# Cohesive-zone toughness from one arm, one mode and one pull-out law

Dear colleague,

The energy needed to advance a crack bridged by fibers can be read from the traction law: it is the area under the curve of traction against opening. A model with one displacement function, whose solution is a single cosine, shows this in closed form. It also shows where small-scale conditions enter, and which of two possible readings of your test needs them.

## The model laminate

Take a model printed-circuit laminate that splits along its midplane. Two equal arms, each of thickness $h$, are pulled apart symmetrically. Short fibers cross the midplane at right angles and bridge the crack. The premises are these.

- The matrix has no strength of its own on the midplane, so the fibers supply the entire traction.
- The fibers are rigid and do not break. Each slips out of the matrix on the side where its embedded length is shorter, against a constant frictional shear stress $\tau$.
- Each arm deforms in shear alone. Its cross-sections move up or down without rotating, and the loaded ends are guided so that they do not rotate either. The guiding moments do no work.
- Slopes are small, loading is slow, and openings never decrease.

Let $s$ be the distance from the leading end of the bridged zone, counted backward toward the loaded ends. The upper arm moves up by $w(s)$ and the lower arm moves down by the same amount, so the opening is $\delta=2w$. All forces are per unit width. With shear modulus $G$, the shear force in an arm is $S\,w'$, where $S=Gh$ and the prime means $d/ds$.

First let every fiber have the same shorter embedded length $L$. At opening $\delta$ the length still embedded is $L-\delta$, so one fiber of radius $r$ pulls with the force $2\pi r\tau(L-\delta)$. A fiber volume fraction $V$ puts $V/(\pi r^2)$ fibers on each unit of crack area. The traction is therefore

$$\sigma(\delta)=\sigma_0\left(1-\frac{\delta}{L}\right),\qquad \sigma_0=\frac{2\tau VL}{r},\qquad 0<\delta\le L,$$

and it is zero for larger openings. Before slip begins, friction balances whatever load is applied, so closed faces can carry any tensile traction from zero to $\sigma_0$.

The area under this law is a triangle:

$$\Gamma=\int_0^{L}\sigma\,d\delta=\frac{\sigma_0L}{2}=\frac{V\tau L^2}{r}.$$

For numbers I use assumed parameters throughout: $V=$ 0.05, $r=$ 5 µm, $\tau=$ 5 MPa, $L=$ 100 µm and $G=$ 4 GPa. The arm thickness is set to $h=$ 0.8 mm. These give a peak traction of 10 MPa, an area $\Gamma$ of 500 J/m² and a shear stiffness $S$ of 3200 N/mm. They describe the model, not a particular board.

## The solution is one cosine

Consider a short piece of the upper arm. The shear forces on its two ends differ by $S\,w''\,ds$, and the fibers pull it down with $\sigma\,ds$. Equilibrium requires

$$S\,w''=\sigma(2w).$$

Ahead of the zone the arms are at rest and carry no shear force. At the leading end $w=0$. The slope there is also zero: a jump in slope would need a concentrated force. A tensile one is excluded because the traction is bounded, and a compressive one would push the faces into each other. Hence $w(0)=w'(0)=0$.

With the pull-out law inserted, the equation is linear, and its solution is

$$w(s)=\frac{L}{2}\left(1-\cos ks\right),\qquad k=\sqrt{\frac{2\sigma_0}{LS}}.$$

You can check it by substitution. The left side is $S(L/2)k^2\cos ks=\sigma_0\cos ks$, and the right side is $\sigma_0(1-2w/L)=\sigma_0\cos ks$.

The traction vanishes when $\delta=L$, which first happens at $ks=\pi/2$. The fully developed zone thus has the length

$$\ell=\frac{\pi}{2k}.$$

Here $1/k$ is 4 mm and $\ell$ is 6.28 mm, which is longer than the arm thickness.

Behind the trailing end the faces are free. The shear force is then constant and equals the applied force $P$ on each arm. At full separation

$$P_c=S\,w'(\ell)=\frac{SkL}{2}.$$

Squaring this and dividing by $S$ gives

$$\frac{P_c^2}{S}=\frac{Sk^2L^2}{4}=\frac{\sigma_0L}{2}=\Gamma.$$

The critical force is 40 N/mm, and the slope of the free arms is 0.0125.

## Why $P^2/S$ is the crack driving force

Let the crack advance by $da$ at fixed force, with the zone moving along unchanged in shape. Each free arm becomes longer by $da$, so each loaded end moves a further $(P/S)\,da$. The two forces together do the work $2(P^2/S)\,da$. Each new length of arm stores $\tfrac{1}{2}(P^2/S)\,da$, and the two together store $(P^2/S)\,da$. The difference,

$$2\frac{P^2}{S}\,da-\frac{P^2}{S}\,da=\frac{P^2}{S}\,da,$$

is the energy delivered to the zone. The fibers on a unit of new crack area have meanwhile gone through the whole law and absorbed $\Gamma$. The energy balance reproduces $P_c^2/S=\Gamma$ without using the shape of the zone.

## Comparison with the general statement

For a two-dimensional body let $x$ point in the direction of crack growth and $y$ point upward. The $J$-integral is

$$J=\int_C\left(W\,dy-T_i\frac{\partial u_i}{\partial x}\,dl\right),$$

where $C$ runs counterclockwise from the lower crack face to the upper one, $W$ is the elastic energy density, and $T_i$ is the traction on the side of the contour facing away from the crack tip. $J$ is the same for all contours around the zone under these conditions: the material is elastic outside the zone and uniform along $x$, there are no body forces, and the straight crack faces behind the zone are free of traction.

Now shrink the contour onto the two faces of the cohesive zone. There $dy=0$, so the energy term drops out. The traction component $T_y$ is $+\sigma$ on the upper face and $-\sigma$ on the lower face. With stresses bounded at the leading end, a vanishingly small arc around that end contributes nothing. If the leading end is at $x=0$ and the trailing end at $x=-\ell$, then

$$J=-\int_{-\ell}^{0}\sigma\,\frac{\partial\delta}{\partial x}\,dx=\int_0^{\delta_t}\sigma(\delta)\,d\delta,$$

where $\delta_t$ is the opening at the trailing end. The last step requires the same law $\sigma(\delta)$ at every point of the zone. When $\delta_t$ reaches the end of the law, $J$ equals the full area $\Gamma$.

The model gives the same two expressions for $J$.

**The remote contour.** Cut both free arms behind the zone. In each arm the term with $T_i$ gives $S\,w'^2$ and the energy term gives $-S\,w'^2/2$. The outer surfaces are free and parallel to $x$, and the material ahead is unstrained, so neither contributes. The two arms add to

$$J=S\,w'^2=\frac{P^2}{S}.$$

**The contour on the faces.** Multiply the equilibrium equation by $2w'$ and integrate from the leading end. For any traction law,

$$S\,w'^2=\int_0^{2w}\sigma(\delta)\,d\delta.$$

This first integral is the path independence of $J$, written for the model. It holds at every stage of opening. For the pull-out law both sides equal $\Gamma\sin^2 ks$.

Suppose, for example, that the zone starts at a notch and its trailing end has opened to $\delta_t=L/2$. Then $J=\tfrac{3}{4}\Gamma$, or 375 J/m². The zone has the length $\pi/(3k)$, or 4.19 mm, and the force is 34.6 N/mm. The notch does not yet advance. It does so when the force reaches $P_c$.

## Same area, different law

To test the claim that the area alone sets the toughness, keep $V$, $\tau$ and $r$ but spread the embedded lengths evenly between zero and $L_m$. At opening $\delta$, fibers with embedded length below $\delta$ have left the matrix. The mean length still embedded is

$$\frac{1}{L_m}\int_\delta^{L_m}(z-\delta)\,dz=\frac{(L_m-\delta)^2}{2L_m}.$$

The new law and its area are

$$\sigma(\delta)=\frac{V\tau L_m}{r}\left(1-\frac{\delta}{L_m}\right)^2,\qquad \int_0^{L_m}\sigma\,d\delta=\frac{V\tau L_m^2}{3r}.$$

Choose $L_m=\sqrt3\,L$. The area is then again $\Gamma=V\tau L^2/r$, while the curve is lower at its start and reaches further.

The first integral gives $w'=\sqrt{\Gamma/S}$ at full separation for both laws, hence the same $P_c$. The zone length follows from the same integral. Put $u=1-\delta/L_m$. The area accumulated up to $\delta$ is $\Gamma(1-u^3)$, and

$$\ell_m=\int\frac{dw}{w'}=\frac{L_m}{2}\sqrt{\frac{S}{\Gamma}}\int_0^1\frac{du}{\sqrt{1-u^3}}
=\frac{L_m}{6}\sqrt{\frac{S}{\Gamma}}\;B\!\left(\tfrac{1}{3},\tfrac{1}{2}\right),$$

where $B$ is the beta function.

| Quantity | Equal lengths | Spread lengths |
|---|---|---|
| Peak traction (MPa) | 10 | 8.66 |
| Opening at full separation (µm) | 100 | 173 |
| Area under the law (J/m²) | 500 | 500 |
| Critical force per arm (N/mm) | 40 | 40 |
| Zone length (mm) | 6.28 | 9.71 |

Peak, range and zone length change. The toughness and the critical force do not.

## Where small-scale conditions enter

You could evaluate the test in two ways. The first uses the force: $J=P^2/S$. In this model it returns $\Gamma$ at full separation whatever the zone length, provided that the whole zone fits between the loaded ends and the far end of the laminate, with undisturbed material ahead of it.

The second uses the separation $\Delta$ of the loaded ends and treats the crack as sharp. Let $a$ be the distance from the trailing end of the zone to the loaded ends. A sharp crack of length $a$ would have $\Delta=2(P/S)\,a$, so its energy release rate would be read as

$$G_\Delta=\frac{S\Delta^2}{4a^2}.$$

The bridged crack is already open at its trailing end. If its law ends at the opening $\delta_f$, full separation gives $\Delta=\delta_f+2P_ca/S$. Inserting this and $P_c=\sqrt{S\Gamma}$,

$$G_\Delta=\Gamma\left(1+\frac{b}{a}\right)^2,\qquad b=\frac{\delta_f}{2}\sqrt{\frac{S}{\Gamma}}.$$

For equal embedded lengths $b=1/k$. For the spread lengths $b=\sqrt3/k$. At finite $a$ this reading depends on the range of the law as well as on its area. As $a/b$ grows without bound, the factor tends to 1 and the area alone remains.

| $a$ (mm) | $G_\Delta/\Gamma$, equal lengths | $G_\Delta/\Gamma$, spread lengths |
|---|---|---|
| 10 | 1.96 | 2.87 |
| 40 | 1.21 | 1.38 |
| 200 | 1.04 | 1.07 |

The excess is an error of the sharp-crack reading, not a change in toughness. Counting the crack length as $a+b$ removes it exactly, because $\Delta=2P_c(a+b)/S$. For equal embedded lengths the corrected tip lies inside the zone, at the fraction $2/\pi$ of its length from the trailing end.

In a general body, small-scale conditions mean that the zone is short compared with the crack length and the other in-plane dimensions, so that a ring around it carries the sharp-crack field with stress intensity factor $K$. For an isotropic body in plane strain, with Young's modulus $E$ and Poisson's ratio $\nu$, a contour in that ring gives $J=(1-\nu^2)K^2/E$. Equating this to the area at full separation yields

$$K_c=\sqrt{\frac{E\,\Gamma}{1-\nu^2}}.$$

The area alone sets the toughness as an energy per crack area. The critical stress intensity contains the elastic constants too, just as $P_c=\sqrt{S\Gamma}$ contains $S$.

## What to record

The result can be run backward. While the zone develops from a stationary notch, record the force $P$ and the opening $\delta_t$ at the notch root. Since $J$ is the area up to $\delta_t$,

$$\sigma(\delta_t)=\frac{dJ}{d\delta_t}=\frac{1}{S}\frac{d(P^2)}{d\delta_t}.$$

For equal embedded lengths, $J=\Gamma\left[1-(1-\delta_t/L)^2\right]$, whose slope is the straight pull-out law with which we began. For spread lengths, $J=\Gamma\left[1-(1-\delta_t/L_m)^3\right]$, whose slope is the quadratic law. Both curves of $J$ end at the same height $\Gamma$. Under the premises of the model, the plateau gives you the toughness, and the approach to it tells you how the embedded lengths are distributed.

Both curves level off at 500 J/m², but the one for equal embedded lengths rises faster and reaches the plateau at the smaller opening. They show $J$ against the opening $\delta_t$ at the notch root for the two pull-out laws, with $V=$ 0.05, $r=$ 5 µm, $\tau=$ 5 MPa, $L=$ 100 µm and $L_m=\sqrt3\,L$. The vertical lines mark full separation at the notch root, beyond which the crack advances at constant $J$.

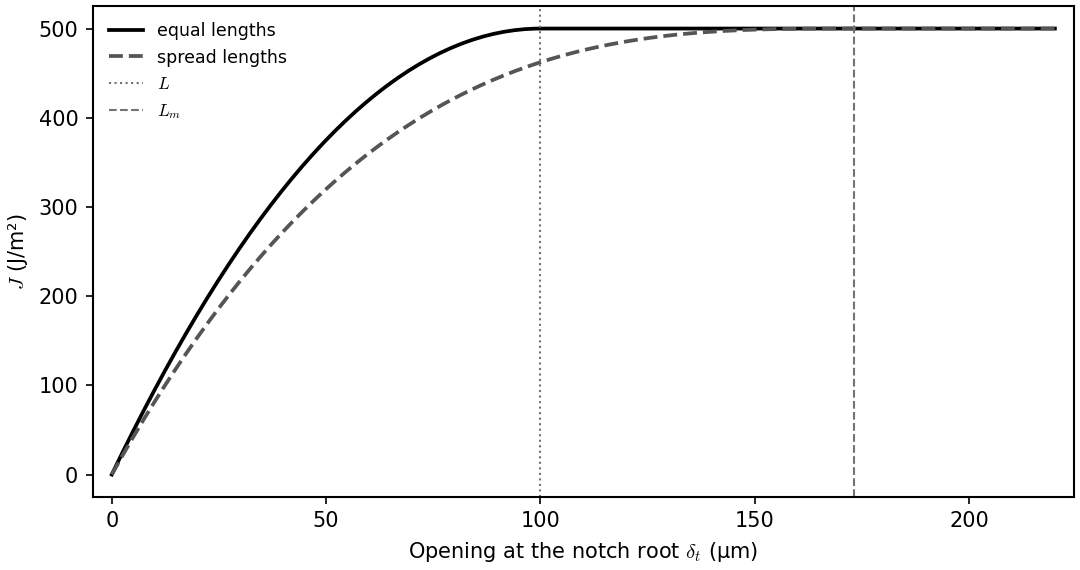

